## Problem

A molten germanium zone of radius $a=$ 15 mm is heated by induction at $f=$ 1 MHz. At one place its surface absorbs the time-averaged power per area $q=$ 10⁶ W/m². The model melt has an assumed electrical conductivity $\sigma=$ 1.5 × 10⁶ S/m and the permeability $\mu_0$.

Find

1. the skin depth $d$,
2. the time-averaged electromagnetic pressure $p$ on the melt,
3. the amplitude $H_0$ of the tangential magnetic field at the surface,
4. the pressure at $f'=$ 4 MHz for the same $q$ and $\sigma$.

Here $p$ is the inward Lorentz force per surface area, integrated over depth and averaged over a period. Neglect displacement current and the effect of melt motion on the field. The field amplitude varies along the surface over lengths of order $a$; work to leading order in $d/a$.

## Solution

**Field in the melt.** To this order the surface is a plane. Let $z$ point into the melt and let $H$ lie along $x$. Ampère's law gives the current density $j_y=\partial H/\partial z$. With Faraday's law and $j_y=\sigma E_y$,

$$\frac{\partial^2 H}{\partial z^2}=\mu_0\sigma\frac{\partial H}{\partial t}.$$

The solution that decays into the melt is

$$H=H_0e^{-z/d}\cos(\omega t-z/d),\qquad d=\sqrt{\frac{2}{\mu_0\sigma\omega}},\qquad \omega=2\pi f.$$

**Heating.** Differentiation gives

$$j_y=-\frac{H_0}{d}e^{-z/d}\left[\cos(\omega t-z/d)-\sin(\omega t-z/d)\right].$$

The squared bracket has time average 1, so

$$q=\int_0^\infty\frac{\langle j_y^2\rangle}{\sigma}\,dz=\frac{H_0^2}{\sigma d^2}\int_0^\infty e^{-2z/d}\,dz=\frac{H_0^2}{2\sigma d}.$$

**Pressure.** The inward force density is $(\mathbf j\times\mathbf B)_z=-\mu_0 j_yH=-\partial(\mu_0H^2/2)/\partial z$. Integration over depth leaves the surface value, whose time average is

$$p=\frac{\mu_0}{2}\langle H^2\rangle_{z=0}=\frac{\mu_0H_0^2}{4}.$$

**Pressure per unit of heating.** Dividing the two results and using $\mu_0\sigma=2/(\omega d^2)$,

$$\frac{p}{q}=\frac{\mu_0\sigma d}{2}=\frac{1}{\omega d},\qquad\text{so}\qquad \boxed{p=\frac{q}{\omega d}=q\sqrt{\frac{\mu_0\sigma}{2\omega}}}$$

At fixed $q$ and $\sigma$, $p\propto\omega^{-1/2}$.

**1. Skin depth.** The angular frequency is $\omega=$ 6.28 × 10⁶ s⁻¹, which gives

$d=$ 0.411 mm.

The ratio $d/a$ is 0.0274.

**2. Pressure.** The product $\omega d$ is 2580 m/s. Since (W/m²)/(m/s) = J/m³ = Pa,

$p=$ (10⁶ W/m²)/(2580 m/s) = **387 Pa**.

**3. Field amplitude.** From the heating formula, $H_0=\sqrt{2\sigma dq}$. The unit under the root is (S/m)(m)(W/m²) = A²/m², and

$H_0=$ **35.1 kA/m**.

Inserting this amplitude in $\mu_0H_0^2/4$ returns 387 Pa, in agreement with part 2.

**4. Higher frequency.** At fixed $q$ and $\sigma$,

$$p'=p\sqrt{\frac{f}{f'}}=\frac{p}{2}.$$

The pressure is therefore **194 Pa**. The fourfold frequency halves $d$ and doubles $\omega d$, so the same heating comes with half the pressure.

The time-averaged pressure $p$ is plotted against the frequency, with the absorbed power held at $q=$ 10⁶ W/m² and the conductivity at $\sigma=$ 1.5 × 10⁶ S/m. It falls steeply at low frequency and more gently at high frequency. The marked points are the pressures at 1 MHz and 4 MHz, the second half as high as the first.

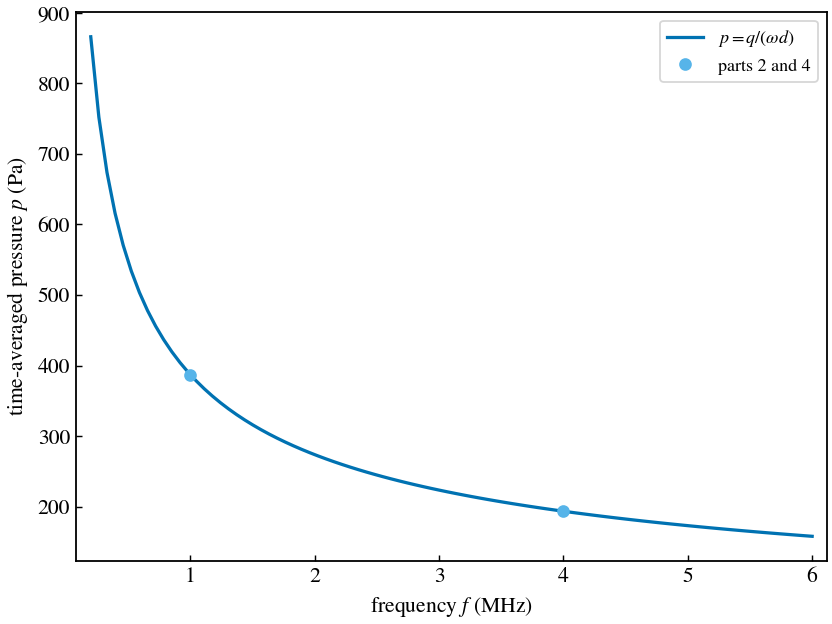

